# Longest relay chain worth placing in one mechanical delay

## Model and statement

A pass gate is a chain of $N$ relays in series that connects a source to an output. The premises are:

1. **Topology.** Relay $k$ joins node $k-1$ to node $k$, for $k=1,\dots,N$. An ideal source holds node 0 at a constant voltage $V>0$. Node $N$ is the output and has no load beyond its own capacitance.
2. **Common motion.** All gates are driven at the same instant. Every contact closes after the same mechanical delay $t_m$, whatever the node voltages, and stays closed. Time $t$ is counted from closure.
3. **Linear elements.** A closed contact is a constant resistance $R$. Each of the nodes $1,\dots,N$ has a constant capacitance $C$ to ground. There is no leakage, inductance or capacitance between nodes.
4. **Initial state.** Nodes $1,\dots,N$ are at zero voltage at $t=0$.
5. **Measure of delay.** The electrical delay is the Elmore delay, the first moment of the rate of rise of the output voltage $v_N$. The total delay is the mechanical delay plus this moment:

$$T_N=\frac1V\int_0^\infty t\,\dot v_N\,dt,\qquad D_N=t_m+T_N. \tag{1}$$

Write $\tau=RC$ and $\rho=t_m/\tau$. The result to be derived is

$$D_N=t_m+RC\,\frac{N(N+1)}{2}, \tag{2}$$

with the electrical delay overtaking the mechanical delay at

$$N_*=\frac12\left(\sqrt{1+\frac{8t_m}{RC}}-1\right). \tag{3}$$

Route A counts the charge that passes each contact and then equates the two delays. Route B solves the ladder in the Laplace domain and then minimises the delay per relay.

## Route A: charge balance in the time domain

Let the elements be unequal for now, with values $R_k>0$ and $C_k>0$. Let $i_k$ be the current through contact $k$, positive towards the output. Ohm's law and Kirchhoff's current law give

$$v_{k-1}-v_k=R_k i_k,\qquad C_k\dot v_k=i_k-i_{k+1},\qquad i_{N+1}=0. \tag{4}$$

### A1. The chain settles

Define the voltage deficit $u_k=V-v_k$, so that $u_0=0$ and $u_k-u_{k-1}=R_ki_k$. Put $E=\tfrac12\sum_k C_ku_k^2$. Differentiate, use (4) and sum by parts:

$$\dot E=-\sum_{k=1}^N u_k(i_k-i_{k+1})=-\sum_{k=1}^N i_k(u_k-u_{k-1})=-\sum_{k=1}^N R_ki_k^2\equiv-W.$$

Both $E$ and $W$ are quadratic forms in $u_1,\dots,u_N$, and $E$ is positive definite. So is $W$, because $W=0$ forces $u_k=u_{k-1}$ for each $k$, hence $u_k=u_0=0$.

The ratio $W/E$ therefore has a positive minimum $\gamma$ on the unit sphere. It follows that $\dot E\le-\gamma E$ and $E(t)\le E(0)e^{-\gamma t}$. Every node tends to $V$, with an exponentially bounded deficit.

### A2. The delay is an area

Insert $\dot v_N=-\dot u_N$ in (1) and integrate by parts. The boundary term $t\,u_N$ vanishes at both ends, at infinity by A1. Thus

$$T_N=\frac1V\int_0^\infty (V-v_N)\,dt. \tag{5}$$

### A3. Charge through each contact

Add the current equations (4) from node $k$ to node $N$. The intermediate currents cancel:

$$i_k=\sum_{j=k}^N C_j\dot v_j.$$

Each node rises from 0 to $V$. The total charge that passes contact $k$ is then

$$Q_k=\int_0^\infty i_k\,dt=V\sum_{j=k}^N C_j.$$

### A4. Sum of the voltage drops

At each instant the output deficit is the sum of the contact drops, $V-v_N=\sum_kR_ki_k$. Substitute this in (5):

$$T_N=\frac1V\sum_{k=1}^N R_kQ_k=\sum_{k=1}^N R_k\sum_{j=k}^N C_j. \tag{6}$$

Each resistance is multiplied by all the capacitance downstream of it. With equal elements, contact $k$ charges $N-k+1$ nodes, so

$$T_N=\tau\sum_{k=1}^N(N-k+1)=\tau\,\frac{N(N+1)}2.$$

Adding $t_m$, which premise 2 counts once for the whole chain, gives (2).

### A5. Equal delays

Treat $N$ as a real variable and set $T_N=t_m$:

$$N^2+N-2\rho=0.$$

The product of the roots is $-2\rho$, so one root is positive and the other negative. The positive root is $(\sqrt{1+8\rho}-1)/2$, which is (3).

Since $T_N$ increases with $N$, a chain has $T_N\le t_m$ if and only if $N\le N_*$. For $t_m\ge\tau$, the longest such chain has $\lfloor N_*\rfloor$ relays, where $\lfloor\cdot\rfloor$ rounds down.

## Route B: transfer function and delay per relay

Take equal elements from the start. Current balance at node $k$ reads

$$\tau\dot v_k=v_{k-1}-2v_k+v_{k+1},\qquad k=1,\dots,N.$$

The unloaded end is represented by a fictitious node with $v_{N+1}=v_N$.

### B1. Solution of the ladder

Define $\hat v_k(s)=\int_0^\infty e^{-st}v_k\,dt$, first for real $s>0$. With zero initial voltages,

$$\hat v_{k-1}+\hat v_{k+1}=(2+s\tau)\,\hat v_k,\qquad \hat v_0=V/s,\qquad \hat v_{N+1}=\hat v_N.$$

Introduce $\theta>0$ through

$$s\tau=2\cosh\theta-2=4\sinh^2(\theta/2). \tag{7}$$

The recurrence then has the solutions $e^{\pm k\theta}$. The end condition selects the combination that is symmetric about $k=N+\tfrac12$:

$$\hat v_k=A\cosh\left[\left(N+\tfrac12-k\right)\theta\right].$$

The constant $A$ cancels from the transfer function:

$$H(s)=\frac{\hat v_N}{\hat v_0}=\frac{\cosh(\theta/2)}{\cosh\left[(N+\tfrac12)\theta\right]}. \tag{8}$$

### B2. Poles

Write $1/H=P_N(x)$ with $x=s\tau$. The addition theorem for $\cosh$ gives

$$P_0=1,\qquad P_1=1+x,\qquad P_{N+1}=(2+x)P_N-P_{N-1}.$$

By induction, $P_N$ is a polynomial of degree $N$ with $P_N(0)=1$. This continues $H$ to complex $s$.

Put $\theta=iq$, with $i$ the imaginary unit. The denominator of (8) becomes $\cos[(N+\tfrac12)q]$. It vanishes at $q=q_j$, that is at $s=-\lambda_j$, where

$$q_j=\frac{(2j-1)\pi}{2N+1},\qquad \lambda_j=\frac4\tau\sin^2\frac{q_j}2,\qquad j=1,\dots,N.$$

All $q_j$ lie between 0 and $\pi$. The numerator $\cos(q_j/2)$ is therefore nonzero and the $\lambda_j$ are distinct and positive. These $N$ values exhaust the zeros of $P_N$, so

$$H(s)=\prod_{j=1}^N\frac{\lambda_j}{s+\lambda_j}. \tag{9}$$

### B3. First moment

Because $v_N(0)=0$, the transform of $\dot v_N/V$ is $s\hat v_N/V=H(s)$. By (9), $H$ is analytic for $\operatorname{Re}s>-\lambda_1$, which includes the origin. Differentiation under the integral gives $T_N=-H'(0)$.

Expand (7) and (8) for small $\theta$:

$$s\tau=\theta^2+O(\theta^4),\qquad H=1-\frac{\theta^2}2\left[\left(N+\tfrac12\right)^2-\tfrac14\right]+O(\theta^4).$$

The coefficient of $-s$ in $H$ is

$$T_N=\frac\tau2\left[\left(N+\tfrac12\right)^2-\tfrac14\right]=\tau\,\frac{N(N+1)}2. \tag{10}$$

Adding $t_m$ gives (2) again.

### B4. Best stage length

Comparing chain lengths needs one more premise.

6. **Staging.** A path may be cut into stages, each with its own ideal source and each obeying premises 1–5. The gates of a stage are driven when the total delay of the preceding stage has elapsed. A cut adds no relay and no capacitance.

Stage delays then add. The delay per relay in a stage of length $N$ is

$$d_N=\frac{D_N}N=\frac{t_m}N+\frac\tau2(N+1).$$

One more relay changes it by

$$d_{N+1}-d_N=\frac\tau2-\frac{t_m}{N(N+1)}=\frac{T_N-t_m}{N(N+1)}. \tag{11}$$

Lengthening the stage lowers the delay per relay as long as $T_N<t_m$, and raises it once $T_N>t_m$. By (10), the sign changes where

$$\left(N+\tfrac12\right)^2=2\rho+\tfrac14,\qquad N=\sqrt{2\rho+\tfrac14}-\tfrac12.$$

This is (3).

The best whole number of relays per stage is therefore $\lceil N_*\rceil$, where $\lceil\cdot\rceil$ rounds up. If $N_*$ is itself an integer, $N_*$ and $N_*+1$ tie.

A path of $M$ relays cut into stages of lengths $N_\ell$ has the delay $\sum_\ell N_\ell\,d_{N_\ell}\ge M\,d_{\lceil N_*\rceil}$. Equal stages reach this bound when $M$ is a multiple of $\lceil N_*\rceil$.

### B5. Output waveform

Invert $\hat v_N=VH/s$ by residues. The pole at $s=0$ contributes $V$. At the other poles use $s^{-1}\,ds/dq=\cot(q/2)$, and note that $\cos[(N+\tfrac12)q]$ has the slope $(-1)^j(N+\tfrac12)$ at $q_j$. The result is

$$\frac{v_N(t)}V=1-\frac2{2N+1}\sum_{j=1}^N(-1)^{j-1}\cos\frac{q_j}2\,\cot\frac{q_j}2\;e^{-\lambda_jt}. \tag{12}$$

By (9), $\dot v_N/V$ is a convolution of the positive functions $\lambda_je^{-\lambda_jt}$. The output therefore rises monotonically and crosses each level between 0 and $V$ once.

## A model nanorelay

Take the assumed parameters $t_m=$ 10 ns, $R=$ 10 kΩ and $C=$ 1 fF. Then $\tau=$ 10 ps, $\rho=$ 1000 and $N_*=$ 44.22.

| $N$ | $T_N$ (ns) | $D_N$ (ns) | $d_N$ (ns) |
|---|---|---|---|
| 1 | 0.01 | 10.01 | 10.010 |
| 10 | 0.55 | 10.55 | 1.0550 |
| 44 | 9.90 | 19.90 | 0.45227 |
| 45 | 10.35 | 20.35 | 0.45222 |
| 100 | 50.50 | 60.50 | 0.60500 |

The longest chain with $T_N\le t_m$ has 44 relays. The delay per relay is least at 45 relays.

**Large single stages.** Any chain with $N\le N_*$ has a total delay $D_N\le 2t_m$. Cut into one-relay stages under premise 6, each with its own ideal source, a path of $N$ relays has the total delay $N(t_m+\tau)$. For 45 relays the two arrangements have total delays of 20.35 ns and 450.4 ns, a factor of 22.1 in favour of the single stage.

The plot below shows the delay per relay $d_N$ and its two parts against the stage length $N$, treated as a real variable, for $t_m=$ 10 ns and $\tau=$ 10 ps. The mechanical part $t_m/N$ falls and the electrical part $T_N/N=\tau(N+1)/2$ rises, and they cross at $N_*=$ 44.22. Their sum has a broad minimum within one relay of this crossing.

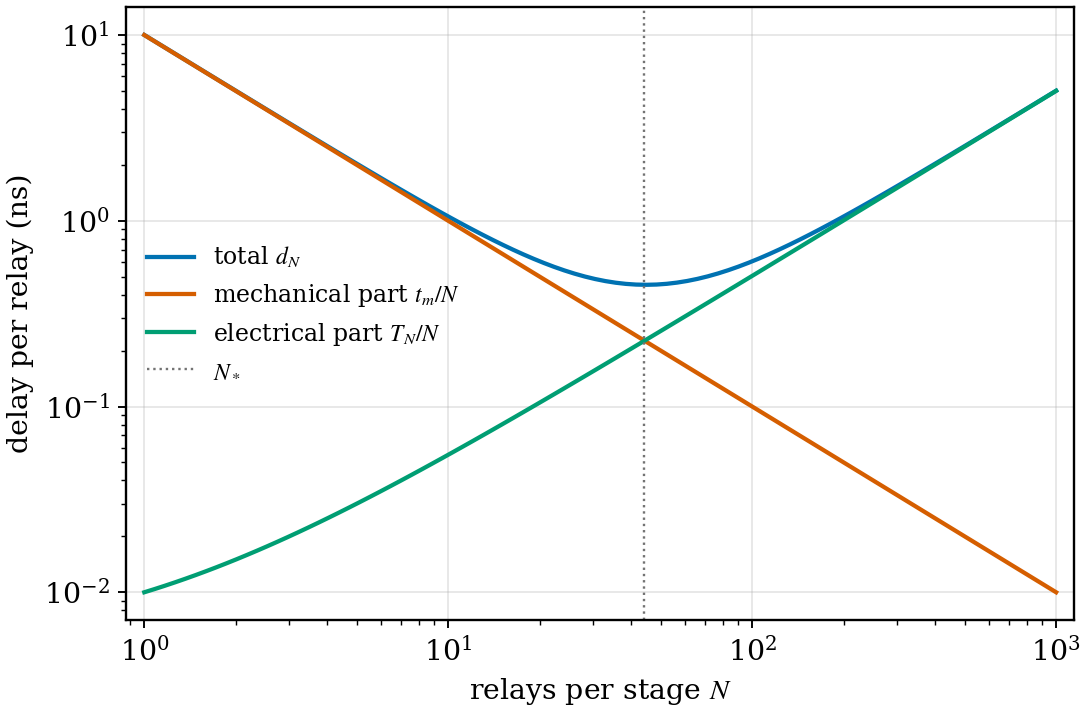

**Scaling.** Equation (3) gives $\sqrt{2\rho}-\tfrac12<N_*<\sqrt{2\rho}$. For large $\rho$ the useful length thus grows as the square root of $t_m/RC$. Multiplying $R$ by 4 lowers the model's $N_*$ to 21.9.

**One cut in a given path.** Under premise 6, cut a path of $a+b$ relays into stages of lengths $a$ and $b$. From (2),

$$D_a+D_b-D_{a+b}=t_m-\tau\,ab.$$

For $M=a+b$, the largest value of $ab$ is $\lfloor M^2/4\rfloor$. A cut in two therefore pays if and only if $\lfloor M^2/4\rfloor>\rho$, which first happens in the model at $M=$ 64. This exceeds $N_*$: the cut costs a whole $t_m$ and removes just part of the electrical delay.

## What each route assumes

### Both routes

Both use premises 1–5. Premise 2 separates the mechanics from the circuit: all contacts close together, so the ladder is fixed while it charges and $t_m$ enters once. Premises 3 and 4 make the response proportional to $V$, so $T_N$ does not depend on $V$.

The equality $T_N=t_m$ at $N_*$ needs no further premise. Reading $N_*$ as the best stage length needs premise 6, through (11).

### Route A

Route A uses charge conservation, ohmic contacts, and the initial and final voltages of the nodes. It needs the absence of leakage in A3, where all the charge through a contact ends on the downstream capacitances. Settling is proved in A1 from the positivity of the elements.

Equality of the elements enters at the last sum, so (6) holds for unequal chains too. In an otherwise uniform chain, doubling the first resistance adds $N\tau$, while doubling the last adds $\tau$.

Equation (6) also covers a source resistance $R_s$, added to $R_1$, and a load $C_L$, added to $C_N$:

$$T_N=\tau\,\frac{N(N+1)}2+N(R_sC+RC_L)+R_sC_L.$$

For $t_m>R_sC_L$, the positive root of $T_N=t_m$ is

$$N_*'=\sqrt{\beta^2+\frac{2(t_m-R_sC_L)}\tau}-\beta,\qquad \beta=\frac12+\frac{R_s}R+\frac{C_L}C.$$

With assumed values $R_s=$ 10 kΩ and $C_L=$ 10 fF, the model's crossover moves to $N_*'=$ 34.5.

### Route B

Route B uses linearity and time invariance for the Laplace transform. It needs equal elements from the first step, since the solutions $e^{\pm k\theta}$ require a recurrence with constant coefficients. The ideal source and the unloaded end fix the form of (8). Settling follows from the positions of the poles.

In return it gives the waveform (12), which shows the part played by premise 5. For the model chain of 44 relays, the output has reached the fraction 0.629 of $V$ at $t=T_N$. It crosses $V/2$ at 7.50 ns, before one $t_m$ has passed since closure. It crosses the fraction 0.9 of $V$ at 20.4 ns, after more than $2t_m$. A crossover defined by a voltage threshold therefore depends on the threshold chosen, and (3) is the crossover for the first moment (1).